# Reading a truncation-error plot

Leaving states out of a calculation saves work. A plot of the resulting error shows what the omitted states were doing, if you read where each curve leaves zero and in which direction.

The example is a model Ce(III) ion with one 4f electron in a chosen axial ligand field, not fitted to a real compound. The quantity is the powder-averaged effective moment $\mu_{\rm eff}$, defined through the magnetic susceptibility, $\chi\propto\mu_{\rm eff}^2/T$. Zero means agreement with the full 14-state model, not with experiment.

The lowest six states form three pairs, labelled by the angular momentum $m$ along the axis:

| pair | energy (meV) |
|---|---|
| $m=\pm1/2$ | 0 |
| $m=\pm3/2$ | 15.4 |
| $m=\pm5/2$ | 46.3 |

The other eight states lie roughly 280 meV above the lowest level.

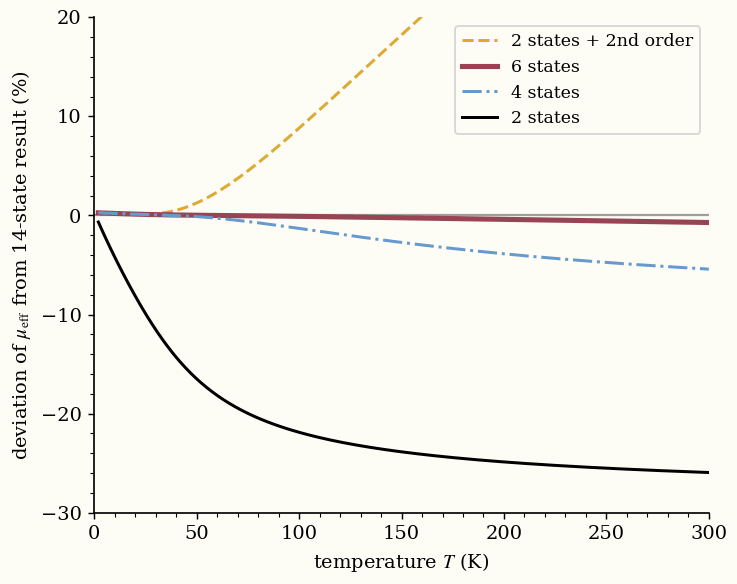

## Find the departure, then test its cause

Read the black curve at 20 K. There $k_BT=1.72$ meV, so the second pair is populated relative to the first by only $e^{-15.4/1.72}\approx10^{-4}$. That cannot account for the error you have just read. The magnetic field, however, mixes the second pair into the first without populating it, and the two-state calculation has no room for this response.

The yellow curve adds the mixing by second-order perturbation theory, and the early error almost vanishes. Its later rise marks the end of a different assumption: that all ions stay in the lowest pair. Ions in the second pair give a mixing response of opposite sign, which the correction ignores, so it overshoots.

Now compare how black and blue begin. Blue also omits a pair, yet it stays near zero at first. A magnetic field changes $m$ by at most one, so it cannot connect $\pm1/2$ to $\pm5/2$. The missing pair matters only once $\pm3/2$ is populated and can serve as a stepping stone.

At 90 K, where blue is about 1% low, $k_BT=7.76$ meV. The Boltzmann factors are $e^{-15.4/7.76}\approx0.14$ for the stepping stone and $e^{-46.3/7.76}\approx0.003$ for the missing pair. The error therefore comes mainly from mixing out of the second pair, well before the third fills.

## Choose the setting from the tolerance

Draw horizontal lines at $\pm5\%$. Blue stays between them until about 270 K; find where yellow leaves. Below that temperature, two states plus a correction are enough for this tolerance. Above it, keeping the second pair explicitly does better than extending its perturbative effect.

The dark red curve stays within 1% throughout. For another ion or ligand field, recheck two things before cutting: the energies of the omitted states, and which retained states the field connects to them.